\section{Border-trap depth profile from variable-frequency charge pumping}

The slope of the recombined charge per cycle against the logarithm of the pumping frequency gives the border-trap density at a depth set by that frequency:
\begin{equation}
N(x_f) = -\frac{1}{q A\,\Delta E\,\lambda}\,\frac{dQ_{\mathrm{cp}}}{d\ln f},
\qquad
x_f = \lambda \ln\frac{1}{2 f \tau_0}.
\label{eq:result}
\end{equation}
This page derives it twice for an n-channel Si transistor with Al$_2$O$_3$ directly on the channel. Route 1 counts traps behind a sharp front. Route 2 solves the capture kinetics over a full gate cycle and recovers the same formula for a density that is uniform over the sampled depths. It also gives the depth correction for a density that varies linearly.

\subsection{Conventions}

\begin{itemize}
\item The depth $x$ is measured from the Si/Al$_2$O$_3$ interface into the oxide, whose thickness is $d$. The gate area is $A$, and $q>0$ is the elementary charge.
\item The gate carries a square wave of frequency $f$ with two equal halves, each of duration $1/(2f)$. In the high half, traps capture electrons supplied by source and drain. In the low half, they capture holes supplied by the substrate.
\item $Q_{\mathrm{cp}}>0$ is the magnitude of the charge recombined per cycle. The pumping current is $I_{\mathrm{cp}} = f Q_{\mathrm{cp}}$.
\item $\Delta E$ is the width of the energy window in which traps take part. It is the same at all depths and frequencies used. $N(x)$ is the trap density per volume and energy, averaged over this window.
\item Traps at the interface itself contribute a charge $Q_{\mathrm{it}}$ per cycle that does not depend on $f$.
\end{itemize}

\subsection{Capture time and decay length}

A carrier of effective mass $m$ tunnels into the oxide below a rectangular barrier of height $\phi$. Inside the barrier, the Schr\"odinger equation gives $\psi \propto e^{-\kappa x}$ with $\kappa=\sqrt{2m\phi}/\hbar$. Take the capture rate of a trap as proportional to $|\psi|^2$ at its position. The capture time is then
\begin{equation}
\tau(x) = \tau_0\, e^{x/\lambda},
\qquad
\lambda = \frac{1}{2\kappa} = \frac{\hbar}{2\sqrt{2 m \phi}} .
\label{eq:tau}
\end{equation}
Electrons and holes each have their own $\tau_0$ and $\lambda$. One recombination event needs one capture of each kind. The symbols $\tau_0$ and $\lambda$ without further label belong to the slower carrier, the one with the larger $\tau(x)$. The same carrier is taken to be the slower one at all depths that contribute.

\subsection{Route 1: counting traps behind a front}

\textbf{Step 1: the front.} Let a trap capture a carrier with certainty if its capture time is at most the half-period, and not at all otherwise. If the slower carrier satisfies this condition, the faster one does too. The trap therefore recombines one pair per cycle when $\tau(x)\le 1/(2f)$. Setting $\tau(x_f)=1/(2f)$ in \eqref{eq:tau} gives
\begin{equation}
\tau_0\, e^{x_f/\lambda} = \frac{1}{2f}
\quad\Longrightarrow\quad
x_f = \lambda\ln\frac{1}{2f\tau_0}.
\label{eq:front}
\end{equation}
The frequencies are chosen such that $0<x_f<d$.

\textbf{Step 2: the charge.} Every trap between the interface and the front contributes one elementary charge:
\begin{equation}
Q_{\mathrm{cp}}(f) = Q_{\mathrm{it}} + qA\,\Delta E\int_0^{x_f} N(x)\,dx .
\label{eq:count}
\end{equation}

\textbf{Step 3: two frequencies.} Compare $f$ with a higher frequency $f'$. By \eqref{eq:front} the fronts are separated by
\begin{equation}
x_f - x_{f'} = \lambda\ln\frac{f'}{f} .
\end{equation}
Subtracting the two charges removes $Q_{\mathrm{it}}$ and leaves the shell between the fronts:
\begin{equation}
Q_{\mathrm{cp}}(f)-Q_{\mathrm{cp}}(f')
= qA\,\Delta E\int_{x_{f'}}^{x_f}N(x)\,dx
= qA\,\Delta E\;\lambda\ln\frac{f'}{f}\;\overline{N},
\label{eq:shell}
\end{equation}
where $\overline{N}$ is the mean density in the shell. Two readings thus give a mean density without any derivative.

\textbf{Step 4: the limit.} Let $f'\to f$. If $N$ is continuous at $x_f$, then $\overline{N}\to N(x_f)$. Dividing \eqref{eq:shell} by $\ln(f'/f)$ turns its left side into $-dQ_{\mathrm{cp}}/d\ln f$, so
\begin{equation}
-\frac{dQ_{\mathrm{cp}}}{d\ln f} = qA\,\Delta E\,\lambda\,N(x_f),
\end{equation}
which is \eqref{eq:result}. The minus sign arises because a higher frequency moves the front towards the interface.

\subsection{Route 2: kinetics of a full gate cycle}

This route uses no front. It follows the electron occupancy $n$ of one trap at depth $x$.

\textbf{Step 1: the two halves.} With capture times $\tau_n$ for electrons and $\tau_p$ for holes, and no emission during the plateaus,
\begin{equation}
\frac{dn}{dt}=\frac{1-n}{\tau_n}\ \text{(high half)},
\qquad
\frac{dn}{dt}=-\frac{n}{\tau_p}\ \text{(low half)}.
\end{equation}
Write $a=1/(2f\tau_n)$ and $b=1/(2f\tau_p)$. Let $n_1$ be the occupancy at the end of the high half and $n_0$ that at the end of the low half. In the periodic state,
\begin{equation}
n_1 = 1-(1-n_0)e^{-a},
\qquad
n_0 = n_1 e^{-b}.
\end{equation}
Inserting the second equation into the first gives $n_1=(1-e^{-a})/(1-e^{-a-b})$. The number of pairs recombined per cycle is
\begin{equation}
P = n_1-n_0 = \frac{(1-e^{-a})(1-e^{-b})}{1-e^{-a-b}} .
\label{eq:P}
\end{equation}

\textbf{Step 2: the slower carrier.} $P$ is symmetric in $a$ and $b$, so either carrier can be the slower one. Call the slower carrier's exponent $s$ and the faster one's $rs$, with $r>1$ the ratio of the two capture times. Then
\begin{equation}
\frac{P}{1-e^{-s}}=\frac{1-e^{-rs}}{1-e^{-(1+r)s}} .
\end{equation}
The right side is below 1. Since $1-e^{-z}$ is concave and vanishes at $z=0$, it is also at least $r/(1+r)$. The relative deviation of $P$ from $1-e^{-s}$ is therefore at most $1/(1+r)$. In the limit of large $r$,
\begin{equation}
P = 1-e^{-s},
\qquad
s(x)=\frac{1}{2f\tau(x)} = \frac{e^{-x/\lambda}}{2f\tau_0}.
\label{eq:slow}
\end{equation}

\textbf{Step 3: the charge and its slope.} Summing over the oxide,
\begin{equation}
Q_{\mathrm{cp}} = Q_{\mathrm{it}}+qA\,\Delta E\int_0^d N(x)\left[1-e^{-s(x)}\right]dx .
\end{equation}
At fixed $x$, $s$ is proportional to $1/f$, so $\partial s/\partial\ln f=-s$ and
\begin{equation}
-\frac{dQ_{\mathrm{cp}}}{d\ln f} = qA\,\Delta E\int_0^d N(x)\,s\,e^{-s}\,dx .
\label{eq:slope}
\end{equation}
The weight $s\,e^{-s}$ has its maximum at $s=1$, which is the depth where $\tau(x)=1/(2f)$. This is the same $x_f$ as in \eqref{eq:result}.

\textbf{Step 4: from depth to $s$.} With $x=x_f-\lambda\ln s$ and $dx=-\lambda\,ds/s$,
\begin{equation}
-\frac{dQ_{\mathrm{cp}}}{d\ln f} = qA\,\Delta E\,\lambda\int_{s_d}^{s_0}N(x_f-\lambda\ln s)\,e^{-s}\,ds,
\label{eq:kernel}
\end{equation}
where $s_0=s(0)$ and $s_d=s(d)$. For uniform $N$ the integral is $N\,(e^{-s_d}-e^{-s_0})$. When $x_f$ lies many decay lengths from both faces of the oxide, $s_0\to\infty$ and $s_d\to0$. The bracket then tends to 1, and \eqref{eq:kernel} becomes \eqref{eq:result}.

\textbf{Step 5: a linear density.} Let $N(x)=N(x_f)+N'\,(x-x_f)$ over the sampled depths. In the same limits, $\int_0^\infty e^{-s}\ln s\,ds=-\gamma_E$, where $\gamma_E$ is Euler's constant. Hence
\begin{equation}
-\frac{1}{qA\,\Delta E\,\lambda}\frac{dQ_{\mathrm{cp}}}{d\ln f}
= N(x_f)+\gamma_E\lambda N'
= N(x_f+\gamma_E\lambda).
\label{eq:shift}
\end{equation}
The measured slope thus belongs to a depth $\gamma_E\lambda$ beyond $x_f$. Equation \eqref{eq:result} with the depth $x_f$ follows when $\gamma_E\lambda|N'|\ll N(x_f)$.

How sharp is the front that Route 1 assumes? The plot shows the pairs recombined per cycle in both routes, and the weight $s\,e^{-s}$ of the slope, against the distance from $x_f$ in decay lengths, in the limit of large $r$ and far from both faces of the oxide. The kinetics spread the step over a few decay lengths, and the weight peaks at $x_f$ but has a longer tail on the deeper side, which puts its mean 0.577 decay lengths beyond $x_f$.

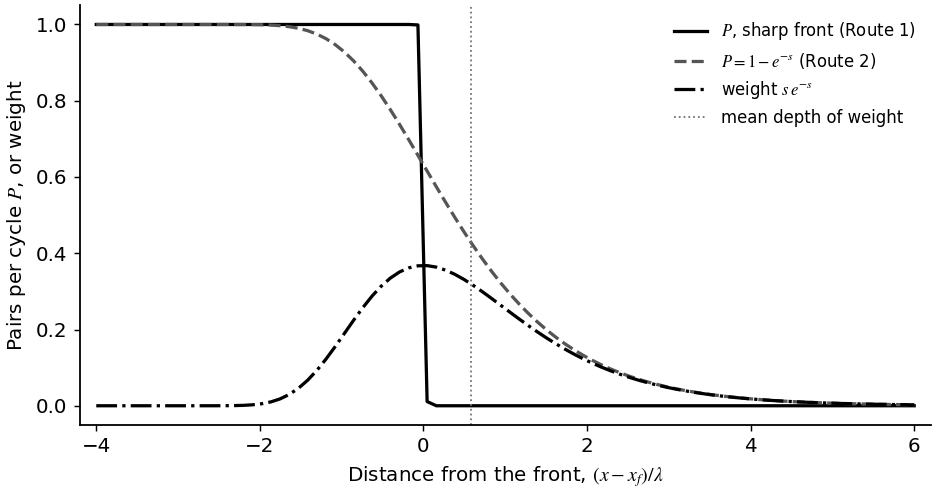

\subsection{A model transistor}

All oxide and trap parameters here are assumed, so the densities are those of the model.

\begin{itemize}
\item Holes: assumed mass 0.4 $m_e$, barrier 3.0 eV and $\tau_0=$ 0.1 ns. Equation \eqref{eq:tau} gives $\lambda=$ 0.0891 nm.
\item Electrons: assumed mass 0.25 $m_e$, barrier 2.5 eV and $\tau_0=$ 0.01 ns, which give $\lambda=$ 0.123 nm.
\item Assumed window $\Delta E=$ 0.6 eV. It fits within the Si band gap of 1.12 eV (300 K, compiled value, Wing 2021).
\item Given gate area $A=$ 100 $\mu$m$^2$ and oxide thickness $d=$ 5 nm.
\end{itemize}

Holes have the larger $\tau_0$ and the shorter $\lambda$, so they are the slower carrier at every depth. Their parameters enter \eqref{eq:result}. Three made-up readings give these fronts:

\begin{center}
\begin{tabular}{ccc}
$f$ (kHz) & $Q_{\mathrm{cp}}$ (fC) & $x_f$ (nm) \\
\hline
10 & 136 & 1.17 \\
100 & 115 & 0.964 \\
1000 & 96 & 0.759
\end{tabular}
\end{center}

\textbf{Reading by Route 1.} Equation \eqref{eq:shell} gives a mean density of 1.06 × 10¹⁹ eV$^{-1}$cm$^{-3}$ in the deeper shell and 9.63 × 10¹⁸ eV$^{-1}$cm$^{-3}$ in the shallower one. The frequencies are equally spaced in $\ln f$. For a density linear in $x$, the density at the middle front is therefore the average of the two, 1.01 × 10¹⁹ eV$^{-1}$cm$^{-3}$.

\textbf{Reading by Route 2.} The shift in \eqref{eq:shift} is $\gamma_E\lambda=$ 0.0514 nm. The model density increases with depth, so the value at the middle front is lower than in Route 1: 9.89 × 10¹⁸ eV$^{-1}$cm$^{-3}$. Putting this linear density back into the integral over the oxide reproduces both differences between the readings.

\textbf{Check of the slower-carrier limit.} At the shallowest front the hole capture time is 107 times the electron capture time. Keeping both carriers through \eqref{eq:P}, with a uniform density, changes the slope at the highest frequency by less than one part in a thousand.

\textbf{Working from the current.} If you record $I_{\mathrm{cp}}$, insert $Q_{\mathrm{cp}}=I_{\mathrm{cp}}/f$ and use
\begin{equation}
-\frac{dQ_{\mathrm{cp}}}{d\ln f}=\frac{1}{f}\left(I_{\mathrm{cp}}-\frac{dI_{\mathrm{cp}}}{d\ln f}\right).
\end{equation}

\textbf{Sensitivity to the parameters.} Replacing $\tau_0$ by $c\,\tau_0$ moves every depth by $-\lambda\ln c$ and leaves the density values unchanged. Replacing $\lambda$ by $c\,\lambda$ multiplies every depth by $c$ and divides every density by $c$.

\subsection{What each route assumes}

\textbf{Both routes} assume:
\begin{itemize}
\item capture times of the form \eqref{eq:tau}, with one $\tau_0$ and one $\lambda$ per carrier for the whole energy window;
\item $\Delta E$ and $Q_{\mathrm{it}}$ independent of frequency, and $\Delta E$ independent of depth;
\item gate edges short compared with the half-period, so that each plateau lasts $1/(2f)$;
\item traps that exchange charge with the channel and not with the gate or with each other;
\item the same slower carrier at all contributing depths.
\end{itemize}

\textbf{Route 1} further assumes:
\begin{itemize}
\item all-or-nothing capture, with the boundary at $\tau(x)=1/(2f)$;
\item a density continuous at $x_f$, for the derivative form. The shell form \eqref{eq:shell} needs an integrable density.
\end{itemize}

\textbf{Route 2} replaces the all-or-nothing rule by:
\begin{itemize}
\item first-order capture, no emission during the plateaus, and a periodic state;
\item a capture-time ratio $r$ large enough for \eqref{eq:slow};
\item a front many decay lengths from both faces of the oxide;
\item a density uniform over the sampled depths for \eqref{eq:result}, or linear over them for \eqref{eq:shift}.
\end{itemize}